# Thermal stress in an orthorhombic silicide grain

A grain of orthorhombic silicide, bonded to a silicon substrate, is cooled from a temperature $T_0$ at which it carries no stress to a final temperature $T_f$. The goal is its stress along each in-plane crystal axis, and the way that stress changes when a different crystal axis points out of the film.

## Premises and conventions

Axes 1 and 2 of the crystal lie in the film plane and axis 3 is the film normal. Tensile stress and extension are positive. The stiffnesses $C_{ij}=C_{ji}$ are in Voigt notation, referred to the crystal axes and taken at $T_f$.

1. The grain is wide compared with its thickness, and its strain is uniform in the region considered, away from its edges.
2. The interface neither slips nor opens.
3. The substrate is so thick that its in-plane strain is taken to be its free thermal expansion. This expansion is the same in all directions, with coefficient $\alpha_{\rm Si}(T)$.
4. The grain expands freely by $\alpha_j(T)$ along its axis $j$, without shear relative to these axes.
5. Strains are small, so thermal and elastic strains add. The response is linear elastic, with no plastic flow, creep or phase change between $T_0$ and $T_f$.
6. The crystal is elastically stable: any nonzero elastic strain has positive energy.

## Step 1: Find the imposed elastic strain

**Predict:** if the grain would shrink more than the substrate on cooling, is its elastic strain positive or negative?

Continuity of displacement across the interface makes the total in-plane strains of grain and substrate equal. For $j=1,2$,

$$
\int_{T_0}^{T_f}\alpha_j\,dT+e_j=\int_{T_0}^{T_f}\alpha_{\rm Si}\,dT ,
$$

where $e_j$ is the elastic strain of the grain. Hence

$$
e_j=\int_{T_0}^{T_f}\left(\alpha_{\rm Si}-\alpha_j\right)dT .
$$

On cooling, $T_f<T_0$. If $\alpha_j>\alpha_{\rm Si}$ throughout, the integrand is negative and the integration runs downward, so $e_j>0$. The substrate holds the grain extended.

## Step 2: Remove the shears

**Predict:** which shear stresses survive?

In an orthorhombic crystal referred to its own axes, each shear stress is proportional to its own shear strain, with a positive stiffness by premise 6. Neither free expansion contains an in-plane shear, so the elastic in-plane shear is zero, and so is its stress.

The top surface is free, so the three stress components acting on it vanish there. The strain is uniform, so they vanish throughout the region:

$$
\sigma_{13}=\sigma_{23}=0,\qquad \sigma_3=0 .
$$

The two out-of-plane shear strains are therefore zero too. No shear survives, and axes 1 and 2 are principal stress axes.

## Step 3: Let the thickness relax

What remains is Hooke's law for three normal strains:

$$
\begin{aligned}
\sigma_1&=C_{11}e_1+C_{12}e_2+C_{13}e_3,\\
\sigma_2&=C_{12}e_1+C_{22}e_2+C_{23}e_3,\\
0&=C_{13}e_1+C_{23}e_2+C_{33}e_3 .
\end{aligned}
$$

**Predict:** which of the three strains is still unknown, and which line fixes it?

The substrate sets $e_1$ and $e_2$; the free surface sets $e_3$. Stability gives $C_{33}>0$, so the last line can be divided by it:

$$
e_3=-\frac{C_{13}e_1+C_{23}e_2}{C_{33}} .
$$

Substitution into the first line gives

$$
\sigma_1=\left(C_{11}-\frac{C_{13}^2}{C_{33}}\right)e_1+\left(C_{12}-\frac{C_{13}C_{23}}{C_{33}}\right)e_2 ,
$$

and into the second,

$$
\sigma_2=\left(C_{12}-\frac{C_{13}C_{23}}{C_{33}}\right)e_1+\left(C_{22}-\frac{C_{23}^2}{C_{33}}\right)e_2 .
$$

Both lines have the form

$$
\boxed{\;\sigma_i=\sum_{j=1,2}B_{ij}\,e_j,\qquad B_{ij}=C_{ij}-\frac{C_{i3}C_{j3}}{C_{33}},\qquad i=1,2\;}
$$

The normal expansion $\alpha_3$ does not appear: it changes the thickness, which is free to change.

## Step 4: Check against an isotropic film

**Predict:** what should the result become if all directions are equivalent?

Put $C_{11}=C_{22}=C_{33}=\lambda+2\mu$ and $C_{12}=C_{13}=C_{23}=\lambda$, with Lamé constants $\lambda$ and $\mu$, and $e_1=e_2=e$. Then

$$
\sigma_1=\sigma_2=(B_{11}+B_{12})e=\frac{2\mu(3\lambda+2\mu)}{\lambda+2\mu}\,e .
$$

Young's modulus is $E=\mu(3\lambda+2\mu)/(\lambda+\mu)$ and Poisson's ratio is $\nu=\lambda/[2(\lambda+\mu)]$, so $1-\nu=(\lambda+2\mu)/[2(\lambda+\mu)]$. The stress is therefore $Ee/(1-\nu)$, the equal-biaxial result.

## Step 5: Ask when the two stresses agree

Subtracting the two stresses gives

$$
\sigma_1-\sigma_2=(B_{11}-B_{12})e_1-(B_{22}-B_{12})e_2 .
$$

**Predict:** could both brackets vanish, making the stresses equal for every pair of strains?

The elastic energy density is $U=\tfrac12(\sigma_1e_1+\sigma_2e_2+\sigma_3e_3)$. With $\sigma_3=0$ it becomes

$$
U=\tfrac12\left(B_{11}e_1^2+2B_{12}e_1e_2+B_{22}e_2^2\right),
$$

which is positive unless $e_1=e_2=0$. Choosing $e_1=-e_2\neq0$ shows that $B_{11}+B_{22}-2B_{12}>0$. This is the sum of the two brackets, so they cannot both vanish. Equal stresses thus require $(e_1,e_2)$ to lie on one particular line through the origin. Everywhere off that line the stresses differ.

## Step 6: Turn the grain and alter its expansion

Call the crystal axes $a,b,c$. If axis $n$ is normal and $p,q$ lie in plane, relabelling the result gives

$$
\sigma_p=\sum_{j=p,q}\left(C_{pj}-\frac{C_{pn}C_{jn}}{C_{nn}}\right)e_j .
$$

Orientation selects both the two mismatch strains that act and the stiffnesses that multiply them.

Suppose that alloying changes the axial expansions by $\Delta\alpha_j$ at fixed stiffness, $T_0$ and $T_f$. By linearity,

$$
\Delta\sigma_p=\sum_{j=p,q}\left(C_{pj}-\frac{C_{pn}C_{jn}}{C_{nn}}\right)\Delta e_j,\qquad \Delta e_j=-\int_{T_0}^{T_f}\Delta\alpha_j\,dT .
$$

An altered expansion along $q$ therefore changes the stress along $p$ as well, whenever the coupling coefficient is nonzero.

## Numerical illustration: a model Pt-alloyed NiSi grain

The grain is a model: all its stiffnesses and expansions are assumed, and so are the substrate expansion and the stress-free temperature. Alloying with Pt is represented by altered axial expansions at unchanged stiffness. The results belong to this model.

The assumed stiffnesses in GPa are $C_{aa}=$ 300, $C_{bb}=$ 250, $C_{cc}=$ 350, $C_{ab}=$ 150, $C_{ac}=$ 100 and $C_{bc}=$ 130. The assumed substrate expansion is 3 ppm/K. The grain cools from an assumed stress-free temperature of 500 K to 300 K. With constant coefficients, the strain integral is

$$
e_j=(\alpha_{\rm Si}-\alpha_j)(T_f-T_0).
$$

| Axis | Assumed expansion, unalloyed (ppm/K) | Assumed expansion, alloyed (ppm/K) | $e_j$, unalloyed (%) | $e_j$, alloyed (%) |
|---|---:|---:|---:|---:|
| $a$ | 40 | 30 | 0.740 | 0.540 |
| $b$ | −40 | −20 | −0.860 | −0.460 |
| $c$ | 35 | 25 | 0.640 | 0.440 |

**Predict:** axis $b$ expands on cooling in this model. Which orientation avoids in-plane compression?

The formula of Step 6 gives these stresses:

| Normal axis | Stress component | Unalloyed (GPa) | Alloyed (GPa) |
|---|---|---:|---:|
| $c$ | $\sigma_a$ | 1.04 | 0.947 |
| $c$ | $\sigma_b$ | −0.900 | −0.318 |
| $b$ | $\sigma_a$ | 1.69 | 1.23 |
| $b$ | $\sigma_c$ | 1.97 | 1.36 |
| $a$ | $\sigma_b$ | −0.993 | −0.453 |
| $a$ | $\sigma_c$ | 1.34 | 1.03 |

With $b$ normal, both in-plane stresses are tensile. With $b$ in plane, the stress along $b$ is compressive and the other is tensile.

**Predict:** with $c$ normal, alloying lowers the mismatch strain along $a$. Does $\sigma_a$ fall in the same proportion?

It falls by a smaller fraction. The altered expansion along $a$ contributes −0.543 GPa to $\Delta\sigma_a$, while the altered expansion along $b$ contributes 0.451 GPa through the coupling coefficient. Their sum is −0.0914 GPa. Relaxing the compression along $b$ thus gives back part of the tension removed along $a$.

The stress $\sigma_a$ with $c$ normal is plotted against the expansion $\alpha_b$ for the unalloyed and alloyed values of $\alpha_a$, 40 and 30 ppm/K, with the model stiffnesses, a substrate expansion of 3 ppm/K and cooling from 500 K to 300 K held fixed. Lowering $\alpha_a$ shifts the line down, but the change of $\alpha_b$ from −40 to −20 ppm/K moves the grain up along it. The alloyed grain therefore ends only a little below the unalloyed one.

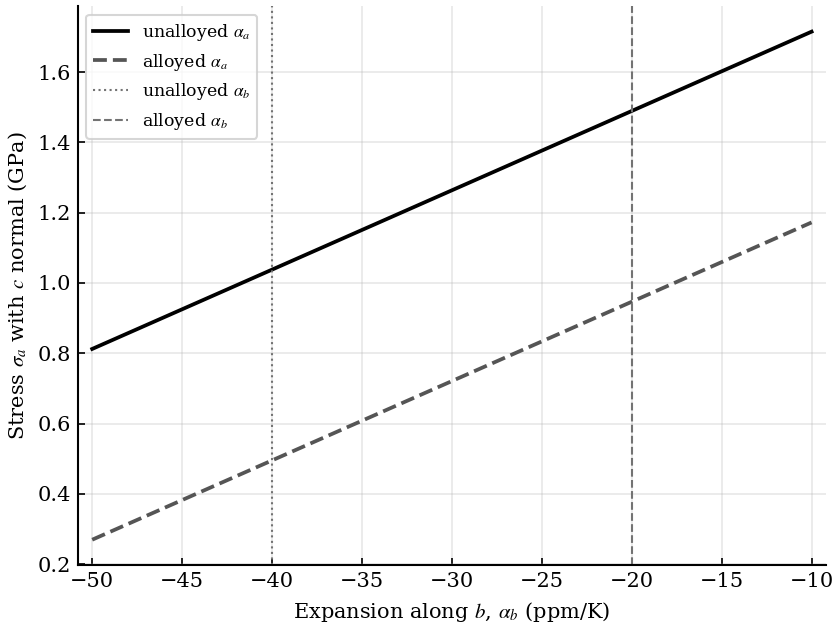

